# Composition through an Au-Ge film evaporated from one melt

## Problem

A charge of 12 mg Ge and 88 mg Au forms a well-mixed melt at 1600 K. It evaporates completely into vacuum, and nothing is added. Find

1. the ratio of the evaporation fluxes,
2. the law that links the Ge and Au atoms left in the melt,
3. the Ge fraction through the thickness of the film,
4. the thickness at which the growing film has the composition of the original charge.

**Data.** The atomic masses are $m_\mathrm{Ge}$ = 72.63 amu and $m_\mathrm{Au}$ = 196.97 amu. A small substrate faces the small, flat source on its normal, at a distance $r$ = 10 cm.

**Model.** The melt is ideal: the equilibrium partial pressures are $p_i=x_iP_i$, where $x_i$ is the atomic fraction in the melt. The assumed pure-liquid pressures are $P_\mathrm{Ge}$ = 0.6 Pa and $P_\mathrm{Au}$ = 0.5 Pa. The vapour is monatomic, both evaporation coefficients are 1, and atoms leave with a cosine distribution and fly without collisions. Every atom that reaches the substrate sticks and stays in its layer. The assumed volumes per atom in the film, $v_\mathrm{Ge}$ = 0.022 nm³ and $v_\mathrm{Au}$ = 0.017 nm³, are additive. The numerical results are those of this model.

## Solution

### 1. Flux ratio

In equilibrium, a vapour of partial pressure $p_i$ has number density $p_i/k_BT$. Integrating the Maxwell distribution over velocities towards the surface gives the impingement flux. By detailed balance, with evaporation coefficient 1, this is also the evaporation flux:

$$J_i=\frac{p_i}{k_BT}\int_0^\infty v\sqrt{\frac{m_i}{2\pi k_BT}}\;e^{-m_iv^2/2k_BT}\,dv=\frac{x_iP_i}{\sqrt{2\pi m_ik_BT}} .$$

Let $N_i$ be the number of atoms left in the melt. Since $x_\mathrm{Ge}/x_\mathrm{Au}=N_\mathrm{Ge}/N_\mathrm{Au}$,

$$\frac{J_\mathrm{Ge}}{J_\mathrm{Au}}=Z\,\frac{N_\mathrm{Ge}}{N_\mathrm{Au}},\qquad Z=\frac{P_\mathrm{Ge}}{P_\mathrm{Au}}\sqrt{\frac{m_\mathrm{Au}}{m_\mathrm{Ge}}} .$$

The pressures and masses give $Z$ = 1.98.

Dividing each charge mass by its atomic mass gives $N_\mathrm{Ge,0}$ = 9.95 × 10¹⁹ and $N_\mathrm{Au,0}$ = 2.69 × 10²⁰. The initial atomic ratio is $\rho=N_\mathrm{Ge,0}/N_\mathrm{Au,0}$ = 0.370, and the initial Ge fraction is 0.270. The initial fluxes are therefore

- $J_\mathrm{Ge}$ = 1.25 × 10¹⁷ cm⁻² s⁻¹,
- $J_\mathrm{Au}$ = 1.71 × 10¹⁷ cm⁻² s⁻¹.

### 2. Atoms left in the melt

Both species leave through the same surface area $S$, so $dN_i/dt=-SJ_i$. Dividing the two balances removes $S$ and time:

$$\frac{dN_\mathrm{Ge}}{dN_\mathrm{Au}}=Z\,\frac{N_\mathrm{Ge}}{N_\mathrm{Au}}
\quad\Rightarrow\quad
\ln\frac{N_\mathrm{Ge}}{N_\mathrm{Ge,0}}=Z\ln\frac{N_\mathrm{Au}}{N_\mathrm{Au,0}} .$$

With $u=N_\mathrm{Au}/N_\mathrm{Au,0}$, this is the Rayleigh law:

$$\boxed{\frac{N_\mathrm{Ge}}{N_\mathrm{Ge,0}}=u^{Z}}$$

The integration uses a constant $Z$, which follows here from the fixed temperature and the ideal melt.

### 3. Composition through the film

The layer being deposited has the atomic ratio of the fluxes, $Z\rho u^{Z-1}$. Its Ge fraction is

$$y(u)=\frac{Z\rho u^{Z-1}}{1+Z\rho u^{Z-1}} .$$

The cosine distribution sends a fraction $\cos\theta\,d\Omega/\pi$ of the atoms into solid angle $d\Omega$. On the normal, each evaporated atom thus contributes $1/(\pi r^2)$ atoms per unit substrate area. Multiplying the atoms lost from the melt by their volumes gives the thickness, measured from the substrate:

$$d(u)=\frac{v_\mathrm{Ge}N_\mathrm{Ge,0}(1-u^Z)+v_\mathrm{Au}N_\mathrm{Au,0}(1-u)}{\pi r^2} .$$

At $u=0$ the full thickness is $d_\mathrm{tot}$ = 215 nm. Solving $d(u)$ for $u$ at each chosen thickness gives the profile:

| $d/d_\mathrm{tot}$ | $d$ (nm) | $u$ | Ge fraction in melt | Ge fraction in film |
|---|---|---|---|---|
| 0 | 0 | 1 | 0.270 | 0.422 |
| 1/4 | 53.8 | 0.801 | 0.229 | 0.370 |
| 1/2 | 108 | 0.578 | 0.178 | 0.300 |
| 3/4 | 161 | 0.319 | 0.108 | 0.193 |
| → 1 | 215 | → 0 | → 0 | → 0 |

Because $Z>1$, $y$ falls as $u$ falls: the film is richest in Ge at the substrate.

### 4. Layer with the composition of the charge

The flux ratio equals $\rho$ when $Zu^{Z-1}=1$, so

$$u_*=Z^{-1/(Z-1)} .$$

This gives $u_*$ = 0.498 and, from $d(u_*)$, a thickness of **125 nm**. Layers below this depth mark contain more Ge than the charge, and layers above it contain less.

The Ge fraction of the layer being deposited is compared with that of the remaining melt and that of the original charge, as the film grows at fixed $Z$ = 1.98 and $r$ = 10 cm. The layer is richer in Ge than the melt it comes from, but both fractions fall towards zero, and the layer's curve crosses the level of the charge at 125 nm.

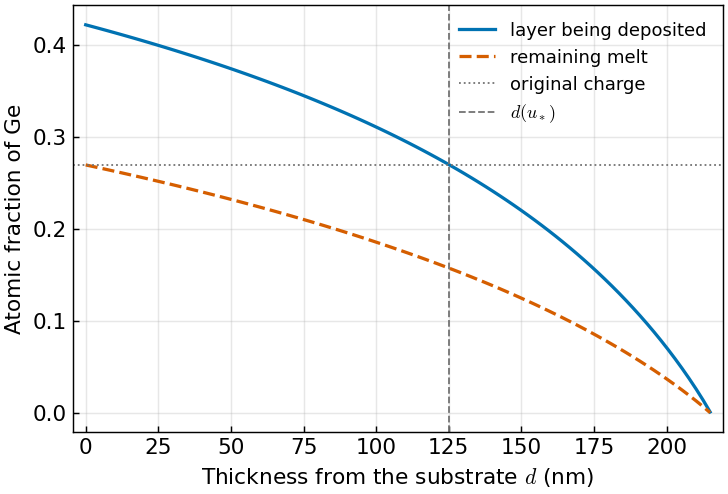

### Atom balance

Per initial Au atom, the Ge delivered over the whole run is

$$\int_0^1 Z\rho u^{Z-1}\,du=\rho .$$

The completed film therefore has the mean atomic composition of the charge, although its layers differ.